\section*{The Karplus relation for vicinal proton couplings}

The scalar coupling between the two protons of a fragment H--C--C--H depends on the dihedral angle $\phi$ of the two C--H bonds according to the Karplus relation
\begin{equation}
{}^3J(\phi)=A\cos^2\phi+B\cos\phi+C ,
\label{eq:karplus}
\end{equation}
where the superscript counts the bonds between the protons and is dropped from here on. We derive this relation, with explicit $A$, $B$ and $C$, for a model with four orbitals and four electrons. The interaction of the two carbon hybrids turns out to be linear in $\cos\phi$, and the coupling produced by the contact term in second order is, to leading order, quadratic in that interaction. We then average over internal rotation and apply the result to the rotamers of a model of the 1,2-difluoroethane type.

\subsection*{Conventions and premises}

Electron spins $\mathbf S$ and proton spins $\mathbf I$ are dimensionless, that is, measured in units of $\hbar$. The coupling constant is defined by the term
\begin{equation}
H_J=hJ\,\mathbf I_1\cdot\mathbf I_2
\label{eq:defJ}
\end{equation}
of the nuclear spin Hamiltonian. Thus $J$ is a frequency, and a positive $J$ places the nuclear singlet below the triplet.

We label the atoms H$_1$--C$_1$--C$_2$--H$_2$ and let the $z$ axis point from C$_1$ to C$_2$. Both H--C--C angles equal $\theta$. The unit vectors from each carbon to its hydrogen are
\begin{equation}
\begin{aligned}
\mathbf u_1&=(\sin\theta,\;0,\;\cos\theta),\\
\mathbf u_2&=(\sin\theta\cos\phi,\;\sin\theta\sin\phi,\;-\cos\theta).
\end{aligned}
\label{eq:geometry}
\end{equation}
Angles are in radians unless marked otherwise. The two bonds are eclipsed at $\phi=0$, gauche at $\phi=\pm\pi/3$ and trans at $\phi=\pi$. The electronic model consists of six premises.

\begin{description}
\item[P1, rigid geometry.] The electronic problem is solved with the nuclei at rest. Rotation about the C--C bond changes $\phi$ and leaves the bond lengths, the angle $\theta$ and the composition of the hybrids unchanged.

\item[P2, independent electrons.] Four electrons move under a spin-independent one-electron Hamiltonian $\hat f$ in the space of four real orbitals, which are taken as orthonormal. These are the hydrogen $1s$ orbitals $\chi_1,\chi_2$ and the carbon hybrids $\eta_1,\eta_2$ directed along $\mathbf u_1,\mathbf u_2$. The energy of a determinant is the sum of its orbital energies. Matrix elements to all other orbitals of the molecule are set to zero.

\item[P3, a chain of two equal bonds.] The four orbitals have the same diagonal energy, which we choose as zero. Within each C--H bond $\langle\chi_N|\hat f|\eta_N\rangle=-b$, with $b>0$ and $N=1,2$. The bonds interact through $t=\langle\eta_1|\hat f|\eta_2\rangle$. The remaining off-diagonal elements are zero.

\item[P4, two-centre approximation.] Between orbitals on different carbons, $\hat f$ acts as an operator that is cylindrically symmetric about the C--C axis and unchanged by the reflection that exchanges the carbons.

\item[P5, contact interaction.] The proton spins couple to the electrons through the Fermi contact term; orbital and spin-dipolar terms are not part of the model. At proton $N$ the orbital $\chi_N$ has the amplitude $\chi(0)$, and the other three orbitals are given zero amplitude.

\item[P6, weak perturbations.] The contact energy is small compared with the gap between occupied and empty orbitals and is treated in second order. In addition $|t|\ll b$, and the final result keeps the leading order in $t/b$.
\end{description}

\subsection*{Step 1: the interaction of the two hybrids}

Each hybrid is a combination of the carbon $2s$ orbital $s_N$ and the $2p$ orbital directed along $\mathbf u_N$, with positive coefficients $c_s$ and $c_p$ that satisfy $c_s^2+c_p^2=1$. Since $p$ orbitals transform as the components of a vector, the orbital along $\mathbf u_N$ is the combination of $p_x$, $p_y$ and $p_z$ whose coefficients are the components of $\mathbf u_N$. We write $\sigma_1=p_{z1}$ and $\sigma_2=-p_{z2}$ for the two $p$ orbitals that point at the opposite carbon. Equation~\eqref{eq:geometry} then gives
\begin{equation}
\begin{aligned}
\eta_1&=c_s s_1+c_p\left[\cos\theta\,\sigma_1+\sin\theta\,p_{x1}\right],\\
\eta_2&=c_s s_2+c_p\left[\cos\theta\,\sigma_2+\sin\theta\,(\cos\phi\,p_{x2}+\sin\phi\,p_{y2})\right].
\end{aligned}
\label{eq:hybrids}
\end{equation}

By P4, $\hat f$ commutes with the reflections $x\to-x$ and $y\to-y$. It therefore connects $p_x$ with $p_x$, $p_y$ with $p_y$, and the axial orbitals $s$ and $\sigma$ among themselves, while all mixed elements vanish. Rotation about the axis makes the $p_x$ and $p_y$ elements equal, and exchange of the carbons makes the two $s$--$\sigma$ elements equal. Four parameters remain:
\begin{equation}
\begin{aligned}
\langle s_1|\hat f|s_2\rangle&=-V_{ss}, &
\langle s_1|\hat f|\sigma_2\rangle=\langle\sigma_1|\hat f|s_2\rangle&=-V_{s\sigma},\\
\langle\sigma_1|\hat f|\sigma_2\rangle&=-V_{\sigma\sigma}, &
\langle p_{x1}|\hat f|p_{x2}\rangle=\langle p_{y1}|\hat f|p_{y2}\rangle&=-V_\pi .
\end{aligned}
\label{eq:twocentre}
\end{equation}
We take all four $V$ to be positive, so that lobes of equal sign facing each other give a bonding element. Inserting Eq.~\eqref{eq:hybrids} into the definition of $t$ and collecting terms yields
\begin{equation}
t(\phi)=t_0+t_1\cos\phi ,
\label{eq:t}
\end{equation}
with
\begin{equation}
\begin{aligned}
t_0&=-c_s^2V_{ss}-2c_sc_p\cos\theta\,V_{s\sigma}-c_p^2\cos^2\theta\,V_{\sigma\sigma},\\
t_1&=-c_p^2\sin^2\theta\,V_\pi .
\end{aligned}
\label{eq:t0t1}
\end{equation}
The constant $t_0$ comes from the axial parts of the hybrids, which a rotation about the bond leaves unchanged. The term in $\cos\phi$ comes from the transverse parts, which are turned against each other by the angle $\phi$.

For a tetrahedral carbon with four equivalent hybrids, $\cos\theta=-1/3$. Orthogonality of two hybrids on the same atom requires $c_s^2+c_p^2\cos\theta=0$, which together with normalisation gives $c_s=1/2$ and $c_p=\sqrt3/2$. Then
\begin{equation}
t_0=-\frac{V_{ss}}{4}+\frac{V_{s\sigma}}{2\sqrt3}-\frac{V_{\sigma\sigma}}{12},
\qquad
t_1=-\frac23V_\pi .
\label{eq:tetra}
\end{equation}

\subsection*{Step 2: the contact term in second order}

In SI units the Fermi contact Hamiltonian for electrons $k$ at $\mathbf r_k$ and protons $N$ at $\mathbf R_N$ is
\begin{equation}
H_c=\frac{2\mu_0}{3}\,g_e\mu_B\hbar\gamma_H\sum_{N}\sum_k
\delta(\mathbf r_k-\mathbf R_N)\,\mathbf S_k\cdot\mathbf I_N .
\label{eq:contact}
\end{equation}
Here $\mu_0$ is the vacuum permeability, $\mu_B$ the Bohr magneton, $g_e$ the electron $g$ factor, counted as positive, and $\gamma_H$ the gyromagnetic ratio of the proton. Let $c_{Nn}$ be the real coefficient of $\chi_N$ in the molecular orbital $n$, whose energy is $\varepsilon_n$. By P5 the matrix element of the delta function at proton $N$ between orbitals $n$ and $n'$ is $|\chi(0)|^2c_{Nn}c_{Nn'}$. All prefactors therefore combine into one contact energy,
\begin{equation}
a=\frac{2\mu_0}{3}\,g_e\mu_B\hbar\gamma_H\,|\chi(0)|^2 .
\label{eq:a}
\end{equation}

The electronic ground state $|0\rangle$ is a closed shell with two doubly occupied orbitals, as Step 3 confirms. We label occupied orbitals by $i$ and empty ones by $r$. The first-order energy vanishes, because the two electrons of each occupied orbital contribute the trace of $\mathbf S$ over the two spin states, which is zero. Second-order degenerate perturbation theory gives an operator on the four nuclear spin states,
\begin{equation}
H_{\mathrm{eff}}=-\sum_{e\neq0}
\frac{\langle0|H_c|e\rangle\langle e|H_c|0\rangle}{E_e-E_0},
\label{eq:second}
\end{equation}
where $e$ runs over the excited determinants.

Since $H_c$ is a sum of one-electron operators, it connects $|0\rangle$ to determinants in which a single electron has moved, from orbital $i$ with spin projection $m$ to orbital $r$ with spin projection $m'$. By P2 the excitation energy is $\varepsilon_r-\varepsilon_i$, whatever the spins, and the matrix element is
\begin{equation}
\langle e|H_c|0\rangle=a\sum_N c_{Nr}c_{Ni}\;
\mathbf I_N\cdot\langle m'|\mathbf S|m\rangle .
\label{eq:element}
\end{equation}
The denominator does not depend on $m$ or $m'$, so the spin sum can be done first. For Cartesian components $\mu$ and $\nu$ it is
\begin{equation}
\sum_{m,m'}\langle m|S_\mu|m'\rangle\langle m'|S_\nu|m\rangle
=\mathrm{Tr}\,(S_\mu S_\nu)=\tfrac12\,\delta_{\mu\nu}.
\label{eq:trace}
\end{equation}
The Kronecker delta contracts the nuclear spin components into a scalar product:
\begin{equation}
H_{\mathrm{eff}}=-\frac{a^2}{2}\sum_{i,r}\sum_{N,N'}
\frac{c_{Ni}c_{Nr}c_{N'i}c_{N'r}}{\varepsilon_r-\varepsilon_i}\;
\mathbf I_N\cdot\mathbf I_{N'} .
\label{eq:heff}
\end{equation}
The terms with $N=N'$ contain $\mathbf I_N^2=3/4$ and shift all four nuclear states equally. The two terms with $N\neq N'$ are equal and cancel the factor $1/2$. Comparison with Eq.~\eqref{eq:defJ} gives
\begin{equation}
hJ=-a^2\sum_{i,r}\frac{(c_{1i}c_{2i})(c_{1r}c_{2r})}{\varepsilon_r-\varepsilon_i}.
\label{eq:sos}
\end{equation}
To evaluate this sum we need the energy of each orbital and the product of its two hydrogen coefficients.

\subsection*{Step 3: the molecular orbitals}

In the basis $(\chi_1,\eta_1,\eta_2,\chi_2)$, premise P3 gives the matrix
\begin{equation}
f=\begin{pmatrix}
0&-b&0&0\\
-b&0&t&0\\
0&t&0&-b\\
0&0&-b&0
\end{pmatrix}.
\label{eq:matrix}
\end{equation}
It is unchanged when the labels 1 and 2 are exchanged, so its eigenvectors can be chosen with a parity $\kappa=\pm1$. In the basis $(\chi_1+\kappa\chi_2)/\sqrt2$, $(\eta_1+\kappa\eta_2)/\sqrt2$ the problem separates into two blocks,
\begin{equation}
\begin{pmatrix}0&-b\\-b&\kappa t\end{pmatrix}
\begin{pmatrix}u\\v\end{pmatrix}
=\varepsilon\begin{pmatrix}u\\v\end{pmatrix},
\qquad
\varepsilon^2-\kappa t\,\varepsilon-b^2=0 .
\label{eq:block}
\end{equation}
With the abbreviations
\begin{equation}
W=\sqrt{b^2+t^2/4},\qquad \xi=\frac{t}{2W},\qquad 1-\xi^2=\frac{b^2}{W^2},
\label{eq:Wxi}
\end{equation}
the roots are
\begin{equation}
\varepsilon^{\mathrm{occ}}_\kappa=-W(1-\kappa\xi),\qquad
\varepsilon^{\mathrm{emp}}_\kappa=W(1+\kappa\xi).
\label{eq:levels}
\end{equation}
Because $|\xi|<1$, each block has one negative and one positive level. The four electrons fill the two negative levels and form a closed shell, separated from the empty levels by the gap $2W-|t|>0$.

The first row of Eq.~\eqref{eq:block} gives $v=-\varepsilon u/b$, and normalisation then gives $u^2=b^2/(b^2+\varepsilon^2)$. The product of the two roots of a block is $-b^2$. Substituting this for $b^2$ turns the weight of the occupied level into $\varepsilon^{\mathrm{emp}}_\kappa/(\varepsilon^{\mathrm{emp}}_\kappa-\varepsilon^{\mathrm{occ}}_\kappa)=(1+\kappa\xi)/2$. The weights of the two levels add up to one, so the empty level has $u^2=(1-\kappa\xi)/2$. The hydrogen coefficients of an orbital are $u/\sqrt2$ and $\kappa u/\sqrt2$, and their products are
\begin{equation}
(c_1c_2)^{\mathrm{occ}}_\kappa=\frac{\kappa(1+\kappa\xi)}{4},\qquad
(c_1c_2)^{\mathrm{emp}}_\kappa=\frac{\kappa(1-\kappa\xi)}{4}.
\label{eq:products}
\end{equation}

\subsection*{Step 4: the sum over excitations}

Equation~\eqref{eq:sos} has four terms. The two excitations that keep the parity each have the energy $2W$ and the numerator $(1-\xi^2)/16$. The excitation from even to odd has the energy $2W(1-\xi)$ and the numerator $-(1+\xi)^2/16$. The excitation from odd to even has the energy $2W(1+\xi)$ and the numerator $-(1-\xi)^2/16$. Hence
\begin{equation}
hJ=\frac{a^2}{32W}\left[\frac{(1+\xi)^2}{1-\xi}+\frac{(1-\xi)^2}{1+\xi}-2(1-\xi^2)\right].
\label{eq:four}
\end{equation}
At $t=0$ the bracket vanishes, so two bonds that do not interact transmit no coupling. The bracket is also even in $\xi$, so its expansion has no term linear in $t$.

Over the common denominator $1-\xi^2$, the numerator of the bracket is
\begin{equation}
(1+\xi)^3+(1-\xi)^3-2(1-\xi^2)^2=2\xi^2(5-\xi^2).
\label{eq:numerator}
\end{equation}
Using Eq.~\eqref{eq:Wxi} for the denominator and for the factor $\xi^2$, we obtain the closed form
\begin{equation}
J=Kt^2\left(1-\frac{\xi^2}{5}\right)\frac{b}{W},
\qquad
K=\frac{5a^2}{64\,h\,b^3}.
\label{eq:closed}
\end{equation}

The two factors after $Kt^2$ lie between zero and one, and we can bound their distance from one. Put $y=t^2/(4b^2)$. Then $\xi^2=y/(1+y)\le y$, and $b/W=(1+y)^{-1/2}\ge1-y/2$ because a convex function lies above its tangent. The product of the two factors falls short of one by at most the sum of their separate shortfalls, which is at most $y/5+y/2=7y/10$. Therefore
\begin{equation}
Kt^2\left(1-\frac{7t^2}{40\,b^2}\right)\le J\le Kt^2 .
\label{eq:bound}
\end{equation}
Under P6 we keep $J=Kt^2$, and Eq.~\eqref{eq:bound} limits the error of this step.

\subsection*{Step 5: the Karplus relation}

Inserting Eq.~\eqref{eq:t} gives $J=K(t_0+t_1\cos\phi)^2$. Expanding the square produces Eq.~\eqref{eq:karplus}, valid under P1--P6, with
\begin{equation}
A=Kt_1^2,\qquad B=2Kt_0t_1,\qquad C=Kt_0^2 .
\label{eq:ABC}
\end{equation}
Since $K>0$, the coefficient $A$ is positive and the coupling of this model is nowhere negative. The coefficients obey $B^2=4AC$. If $|t_0|\le|t_1|$, the coupling vanishes at the angle $\phi_0$ given by $\cos\phi_0=-t_0/t_1$.

The coefficient $B$ distinguishes the trans from the eclipsed geometry, for $J(\pi)-J(0)=-2B$. As $t_1$ is negative, $B$ is negative when $t_0$ is positive. For tetrahedral carbons Eq.~\eqref{eq:tetra} turns this into a condition on the two-centre parameters:
\begin{equation}
B<0\quad\Longleftrightarrow\quad 2\sqrt3\,V_{s\sigma}>3V_{ss}+V_{\sigma\sigma}.
\label{eq:sign}
\end{equation}
When it is met, the axial and transverse contributions to $t$ add at $\phi=\pi$ and oppose each other at $\phi=0$, and the trans coupling is the larger of the two.

The trans and gauche couplings of a staggered conformation follow from $\cos\pi=-1$ and $\cos(\pi/3)=1/2$:
\begin{equation}
J_t=A-B+C,\qquad J_g=\frac A4+\frac B2+C .
\label{eq:JtJg}
\end{equation}
Their difference is $J_t-J_g=\tfrac34(A-2B)$, which is positive for $B\le0$.

\subsection*{Step 6: averaging over internal rotation}

For a rotating fragment we add a seventh premise.

\begin{description}
\item[P7, fast exchange.] The angle $\phi$ changes independently of the nuclear spins, at a rate large compared with the differences between the spin frequencies of the conformations. The spin Hamiltonian is then replaced by its average over the distribution of $\phi$.
\end{description}

Equation~\eqref{eq:defJ} is linear in $J$, so the averaged Hamiltonian contains $\langle J\rangle$. With $\cos^2\phi=(1+\cos2\phi)/2$ this is
\begin{equation}
\langle J\rangle=\frac A2+C+B\,\langle\cos\phi\rangle+\frac A2\,\langle\cos2\phi\rangle .
\label{eq:fourier}
\end{equation}
Suppose that the distribution is unchanged by the shift $\phi\to\phi+2\pi/3$. The shift then leaves $\langle e^{\mathrm in\phi}\rangle$ unchanged, but it also multiplies it by $e^{2\pi\mathrm in/3}$. For $n=1$ and $n=2$ this factor differs from one, so both averages are zero. Free rotation, with a uniform distribution, has this symmetry, and so do three equally populated staggered rotamers at $\phi=\pi$ and $\pm\pi/3$. In both cases
\begin{equation}
\langle J\rangle=\bar J\equiv\frac A2+C=\frac{J_t+2J_g}{3},
\label{eq:mean}
\end{equation}
where the last equality follows from Eq.~\eqref{eq:JtJg}. The averaged coupling thus does not distinguish free rotation from jumps among three equally populated rotamers.

\subsection*{Step 7: unequal rotamers in XCH$_2$--CH$_2$X}

Let $\psi$ be the X--C--C--X dihedral angle of a molecule XCH$_2$--CH$_2$X. We make two further assumptions.

\begin{description}
\item[P8, common coefficients.] Both carbons are tetrahedral, and each of the four H--C--C--H fragments obeys Eq.~\eqref{eq:karplus} with the same $A$, $B$ and $C$, independent of temperature.

\item[P9, three states.] The molecule is in thermal equilibrium among an anti rotamer at $\psi=\pi$ and two gauche rotamers at $\psi=\pm\pi/3$. The three have equal internal partition functions, and the molar energy difference $\Delta E=E_{\mathrm{anti}}-E_{\mathrm{gauche}}$ is constant.
\end{description}

With the gas constant $R$ and the temperature $T$, the Boltzmann distribution gives the anti population
\begin{equation}
p=\frac{1}{1+2\,e^{\Delta E/RT}},
\label{eq:pop}
\end{equation}
and each gauche rotamer has the population $(1-p)/2$.

To find the proton dihedral angles we measure azimuths about the $z$ axis from the substituent X on C$_1$. The protons H$_1$ and H$_{1'}$ on that carbon lie at $2\pi/3$ and $-2\pi/3$. The protons H$_2$ and H$_{2'}$ on the other carbon lie at $\psi+2\pi/3$ and $\psi-2\pi/3$. Each dihedral angle is the difference of two azimuths, taken modulo $2\pi$, which gives the following couplings.

\begin{center}
\begin{tabular}{lcccc}
\hline
Proton pair & $\phi$ & $\psi=\pi$ & $\psi=\pi/3$ & $\psi=-\pi/3$\\
\hline
$(1,2)$ and $(1',2')$ & $\psi$ & $J_t$ & $J_g$ & $J_g$\\
$(1,2')$ & $\psi+2\pi/3$ & $J_g$ & $J_t$ & $J_g$\\
$(1',2)$ & $\psi-2\pi/3$ & $J_g$ & $J_g$ & $J_t$\\
\hline
\end{tabular}
\end{center}

The two gauche rotamers are equally populated, so the last two rows have the same average. The averaged spin Hamiltonian therefore contains two vicinal proton couplings, $J_{\mathrm I}$ from the first row and $J_{\mathrm{II}}$ from the other two:
\begin{equation}
J_{\mathrm I}=J_g+p\,(J_t-J_g),\qquad
J_{\mathrm{II}}=J_g+\frac{1-p}{2}\,(J_t-J_g).
\label{eq:two}
\end{equation}
The population cancels from the weighted sum,
\begin{equation}
\frac{J_{\mathrm I}+2J_{\mathrm{II}}}{3}=\frac{J_t+2J_g}{3}=\bar J ,
\label{eq:sumrule}
\end{equation}
which is consequently independent of temperature. For $J_t\neq J_g$, dividing the two excesses over $J_g$ and using Eq.~\eqref{eq:pop} isolates the energy difference:
\begin{equation}
\frac{J_{\mathrm{II}}-J_g}{J_{\mathrm I}-J_g}=\frac{1-p}{2p}=e^{\Delta E/RT}.
\label{eq:invert}
\end{equation}
Differentiating Eqs.~\eqref{eq:pop} and \eqref{eq:two} gives the temperature dependence,
\begin{equation}
\frac{dJ_{\mathrm I}}{dT}=-2\,\frac{dJ_{\mathrm{II}}}{dT}
=(J_t-J_g)\,p\,(1-p)\,\frac{\Delta E}{RT^2}.
\label{eq:slope}
\end{equation}
For $\Delta E>0$ and $J_t>J_g$, warming raises $J_{\mathrm I}$ and lowers $J_{\mathrm{II}}$ at half the rate. As $\Delta E/RT\to0$, the population $p$ tends to $1/3$ and both couplings tend to $\bar J$, in agreement with Eq.~\eqref{eq:mean}.

\subsection*{Numerical illustration: a model of the 1,2-difluoroethane type}

We take a model molecule with the connectivity of 1,2-difluoroethane, X = F, that obeys P1--P9. All its parameters are assumed round values, so the results belong to the model and are not data for the real compound. We assume a contact constant $a/h=1400$~MHz and a C--H element $b=4$~eV. For the C--C elements we assume $V_{ss}=4$~eV, $V_{s\sigma}=5$~eV, $V_{\sigma\sigma}=4$~eV and $V_\pi=1.5$~eV, which satisfy condition~\eqref{eq:sign}. The substituents enter through an assumed $\Delta E=3$~kJ/mol, which places the gauche rotamers below the anti rotamer.

Equations~\eqref{eq:tetra} and \eqref{eq:closed} give $t_0=0.110$~eV, $t_1=-1$~eV and $K=9.89$~Hz/eV$^2$. By Eq.~\eqref{eq:ABC} the Karplus coefficients are
\begin{equation}
A=9.89\ \mathrm{Hz},\qquad
B=-2.18\ \mathrm{Hz},\qquad
C=0.12\ \mathrm{Hz}.
\label{eq:values}
\end{equation}
The coupling falls from 7.84~Hz in the eclipsed geometry to zero at a dihedral angle of 83.7 degrees, and then rises to $J_t=12.19$~Hz. The gauche coupling is $J_g=1.50$~Hz, and the rotational average is $\bar J=5.07$~Hz.

Premise P6 can be checked at $\phi=\pi$, where $|t|$ is largest and the orbital gap smallest. There the contact energy is less than a millionth of the gap, and $|t|/b=0.278$. By Eq.~\eqref{eq:bound}, the closed form lies below $Kt^2$ by at most 1.3\,\% at any angle. At $\phi=\pi$, Eq.~\eqref{eq:closed} gives 12.03~Hz, within this bound.

The Karplus relation $J=Kt^2$ and the closed form, Eq.~\eqref{eq:closed}, nearly coincide when plotted from the eclipsed to the trans geometry with $b=4$~eV, $t_0=0.110$~eV and $t_1=-1$~eV. Both vanish at the dihedral angle $\phi_0$ of 83.7 degrees, and they differ most, by 0.16~Hz, at the trans maximum, which is higher than the eclipsed one because $B<0$. The horizontal line marks the rotational average $\bar J=5.07$~Hz of the Karplus curve.

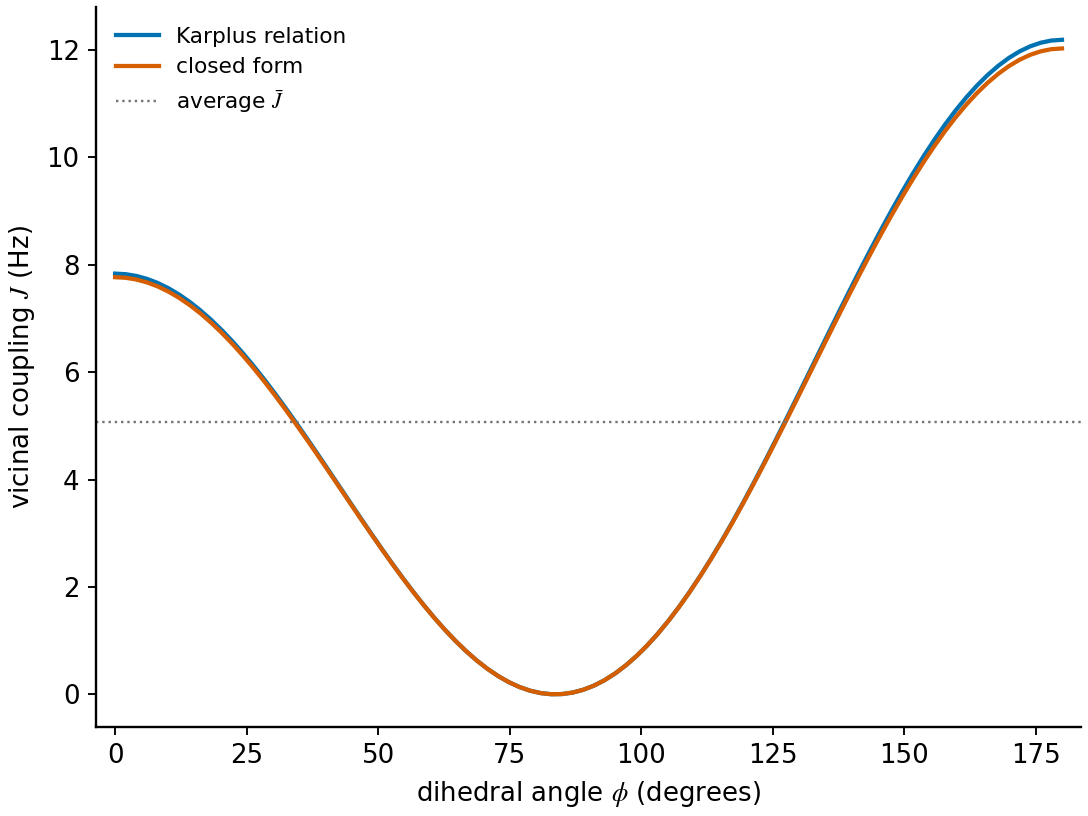

Equations~\eqref{eq:pop} and \eqref{eq:two} give the populations and the averaged couplings.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & anti, $p$ & both gauche, $1-p$ & $J_{\mathrm I}$ (Hz) & $J_{\mathrm{II}}$ (Hz)\\
\hline
200 & 0.076 & 0.924 & 2.32 & 6.44\\
250 & 0.106 & 0.894 & 2.63 & 6.28\\
300 & 0.131 & 0.869 & 2.90 & 6.15\\
350 & 0.151 & 0.849 & 3.12 & 6.04\\
400 & 0.169 & 0.831 & 3.31 & 5.95\\
$\to\infty$ & $1/3$ & $2/3$ & 5.07 & 5.07\\
\hline
\end{tabular}
\end{center}

At each finite temperature in the table $p<1/3$, and hence $J_{\mathrm I}<\bar J<J_{\mathrm{II}}$. Between 200~K and 400~K the anti population grows from 7.6\,\% to 16.9\,\%. This raises $J_{\mathrm I}$ by 0.99~Hz and lowers $J_{\mathrm{II}}$ by 0.49~Hz, while their weighted mean, Eq.~\eqref{eq:sumrule}, stays at 5.07~Hz. At 300~K the ratio of couplings in Eq.~\eqref{eq:invert} is 3.33, and $RT$ times its natural logarithm returns the model's energy difference of 3.0~kJ/mol.